\section*{Ratcheting viscosity of a thermally cycled metal film}

A metal film of thickness $h$ lies between a thick, rigid substrate and a passivation layer. It is elastic and perfectly plastic, obeys the $J_2$ flow rule, and has a uniaxial yield strength $Y$ that does not depend on temperature. Under a small steady shear stress $\tau$, thermal cycling shears it by
\begin{equation}
\frac{d\gamma}{dN}=\frac{\tau}{\eta_R},\qquad
\eta_R=\frac{M}{12\,b},\qquad
b=\frac{M\,\Delta\alpha\,\Delta T}{Y}-2>0,
\label{result}
\end{equation}
where $M=E/(1-\nu)$ for an isotropic film.

\paragraph{On the symbols.}
Tension is positive and $\gamma$ is the engineering shear strain. $\Delta\alpha>0$ is the expansion coefficient of the film minus that of the substrate. $\Delta T$ is the full temperature range, and $N$ counts complete cycles of heating and cooling. Hence $\eta_R$ has the unit of stress.

\paragraph{On the factor 12.}
Let the in-plane stress be equibiaxial, $\sigma$, and the normal stress zero. Yield then requires $\sigma^2+3\tau^2=Y^2$, so $|\sigma|=\sigma_y=\sqrt{Y^2-3\tau^2}$. The plastic strain increment is proportional to the stress deviator, whose components are $\sigma/3$ in the plane and $\tau$ in shear. With $d\gamma^p=2\,d\varepsilon^p_{xz}$,
\begin{equation}
d\gamma^p=\frac{6\tau}{\sigma}\,d\varepsilon^p .
\label{flow}
\end{equation}
During flow $\sigma$ is constant, and the substrate imposes $d\varepsilon^p=-\Delta\alpha\,dT$. On heating, $\sigma$ and $d\varepsilon^p$ are both negative; on cooling, both are positive. The in-plane plastic strain therefore reverses, while the shear has the sign of $\tau$ in both halves. Two halves with a factor 6 each give 12.

\paragraph{On the 2 in the bracket.}
After each reversal the stress must travel elastically from one yield point to the other, a distance $2\sigma_y$. The mismatch strain left for flow is $\Delta\alpha\,\Delta T-2\sigma_y/M$, so
\begin{equation}
\frac{d\gamma}{dN}=\frac{12\,\tau}{\sigma_y}\left(\Delta\alpha\,\Delta T-\frac{2\sigma_y}{M}\right).
\label{finite}
\end{equation}
To first order in $\tau$, $\sigma_y=Y$, and (\ref{result}) follows. If $M\Delta\alpha\Delta T\le 2\sigma_y$, the whole stress range fits between the yield points. The film then shakes down to elastic cycling, and the rate is zero. A negative $b$ thus means no ratcheting, not a negative viscosity.

\paragraph{On the passivation.}
Let the passivation have thickness $H$ and plane-strain modulus $E_p'$. A steady shear $\tau_0$ acts on its top in the $+x$ direction, across the line. Let $u$ be its displacement and $\sigma_p=E_p'\,\partial u/\partial x$ the stress added by ratcheting. Neglect the elastic shear of the film, take $h$ much smaller than the line width, and treat $N$ as continuous. Force balance and (\ref{result}) give
\begin{equation}
H\frac{\partial\sigma_p}{\partial x}=\tau-\tau_0,\qquad
\frac{\partial u}{\partial N}=\frac{h\tau}{\eta_R}.
\end{equation}
Eliminating $\tau$ and differentiating in $x$,
\begin{equation}
\frac{\partial\sigma_p}{\partial N}=D\,\frac{\partial^2\sigma_p}{\partial x^2},\qquad
D=\frac{HhE_p'}{\eta_R}.
\label{diffusion}
\end{equation}
The stress diffuses in cycle number, and $D$ is an area per cycle.

\paragraph{On the width.}
Dielectric walls pin the passivation, so $u=0$ at $x=0$ and $x=w$; initially $u=0$ throughout. The final displacement is $\tau_0x(w-x)/(2HE_p')$. Expanding it in sines and letting each mode relax gives the stress at $x=0$:
\begin{equation}
\sigma_p(0,N)=\frac{\tau_0w}{2H}\,F\!\left(\frac{DN}{w^2}\right),\qquad
F(s)=1-\frac{8}{\pi^2}\sum_{n\ \mathrm{odd}}\frac{e^{-n^2\pi^2s}}{n^2}.
\label{edge}
\end{equation}
This is the largest tension: $\tau$ obeys the same diffusion equation, starts at $\tau_0$ and is zero at the walls, so it stays between 0 and $\tau_0$, and $\sigma_p$ cannot rise with $x$. Let cracking occur at $\sigma_p=\sigma_c$. Then
\begin{equation}
N_c=\frac{s_cw^2}{D},\qquad F(s_c)=\frac{w_c}{w},\qquad
w_c=\frac{2H\sigma_c}{\tau_0}.
\label{life}
\end{equation}
For $w\le w_c$ there is no solution, hence no cracking. For $w\gg w_c$, $F\to4\sqrt{s/\pi}$ and $N_c\to N_\infty=\pi w_c^2/(16D)$, which does not contain the width.

\paragraph{Question.}
An aluminium line has width $w=150$ $\mu$m and is cycled over $\Delta T=200$ K. Starting from this case each time, one condition is changed:
\begin{enumerate}
\item the width is doubled;
\item a dielectric-filled slot, 10 $\mu$m wide, divides the line into two equal strips;
\item $\Delta T$ is raised by one fifth;
\item $Y$ is raised by one fifth;
\item $H$ is raised by one fifth.
\end{enumerate}
How does $N_c$ respond?

The line is assumed to be (111)-textured. Zero normal stress then gives
\begin{equation}
M=\frac{6C_{44}(C_{11}+2C_{12})}{C_{11}+2C_{12}+4C_{44}} .
\label{modulus}
\end{equation}
The compiled constants are $C_{11}=106.75$, $C_{12}=60.41$ and $C_{44}=28.34$ GPa (listed by D. N. Blaschke), and the expansion coefficient is 23.1 ppm/K (Kaye and Laby Online), taken as constant. Assumed model parameters are a substrate expansion of 3 ppm/K, $Y=150$ MPa, $h=1$ $\mu$m, $H=1$ $\mu$m, $E_p'=150$ GPa, $\tau_0=5$ MPa and $\sigma_c=300$ MPa.

\paragraph{Answer by reasoning.}
\begin{enumerate}
\item $N_c$ falls. A wider line has the larger $u$ at every common $x$, hence the steeper slope at the wall. The fall is bounded, because $N_c$ tends to $N_\infty$.
\item Cracking stops if each strip is narrower than $w_c$. The slot limits the force that can collect in the passivation; it leaves $\eta_R$ unchanged.
\item $N_c$ falls, since $s_c$ is fixed and $N_c\propto\eta_R\propto1/b$. A fractional change $x$ in $\Delta T$ changes $b$ by the fraction $x(b+2)/b$, which is larger than $x$.
\item $N_c$ rises, because $b$ becomes $(b+2)/(1+x)-2$. It has no finite value once $Y\ge M\Delta\alpha\Delta T/2$.
\item $N_c$ rises. The stress at fixed $N$ varies as $F(DN/w^2)/H$ with $D\propto H$. Since $F$ is concave and $F(0)=0$, this quotient falls as $H$ grows. In the wide limit $N_c\propto H$.
\end{enumerate}

\paragraph{Answer by calculation.}
Equation (\ref{modulus}) gives $M=114$ GPa, so $b=1.04$ and $D=16.5$ $\mu$m$^2$ per cycle. At $\tau=\tau_0$, the rate from (\ref{finite}) exceeds that from (\ref{result}) by 0.49 percent.

\begin{center}
\begin{tabular}{lccc}
Case & $\eta_R$ (GPa) & $w_c$ ($\mu$m) & $N_c$ (cycles)\\
\hline
Starting case & 9.08 & 120 & 193\\
1. $w=300$ $\mu$m & 9.08 & 120 & 171\\
2. Two strips of 70.0 $\mu$m & 9.08 & 120 & no cracking\\
3. $\Delta T=240$ K & 5.73 & 120 & 122\\
4. $Y=180$ MPa & 17.7 & 120 & 376\\
5. $H=1.20$ $\mu$m & 9.08 & 144 & 346
\end{tabular}
\end{center}

Doubling the width lowers $N_c$ by 11 percent, to within one percent of $N_\infty=171$. The larger temperature range lowers it by 37 percent. The stronger metal multiplies it by 1.95, and shakedown begins at $Y=228$ MPa. The thicker passivation multiplies it by 1.79, more than in proportion to $H$, because $w_c$ moves closer to $w$. In this model the slot is the one listed change that prevents cracking; the other four leave $N_c$ finite.

Line width $w$ is varied in the plot of $N_c$ for the starting case, for $\Delta T=240$ K and for $Y=180$ MPa, with $h=1$ $\mu$m, $H=1$ $\mu$m, $E_p'=150$ GPa, $\tau_0=5$ MPa and $\sigma_c=300$ MPa held fixed. Each curve climbs steeply as $w$ falls towards $w_c=120$ $\mu$m and levels off for wide lines, where the starting case meets its limit $N_\infty$. Changing $\Delta T$ or $Y$ multiplies $N_c$ by the same factor at every width and leaves $w_c$ in place.

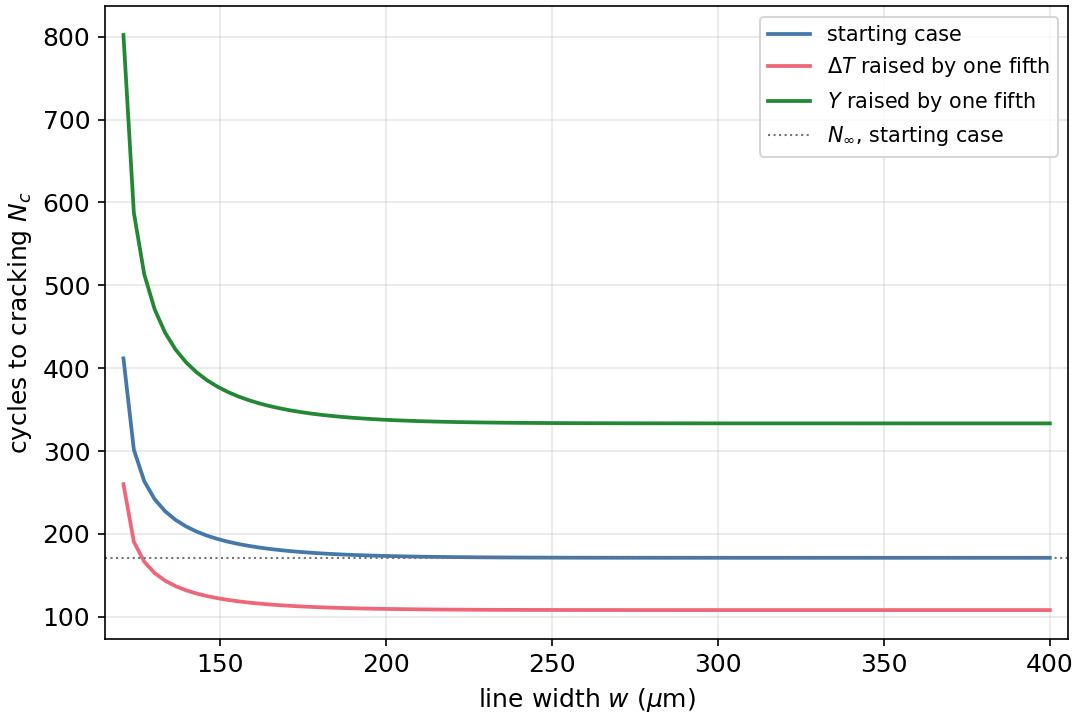

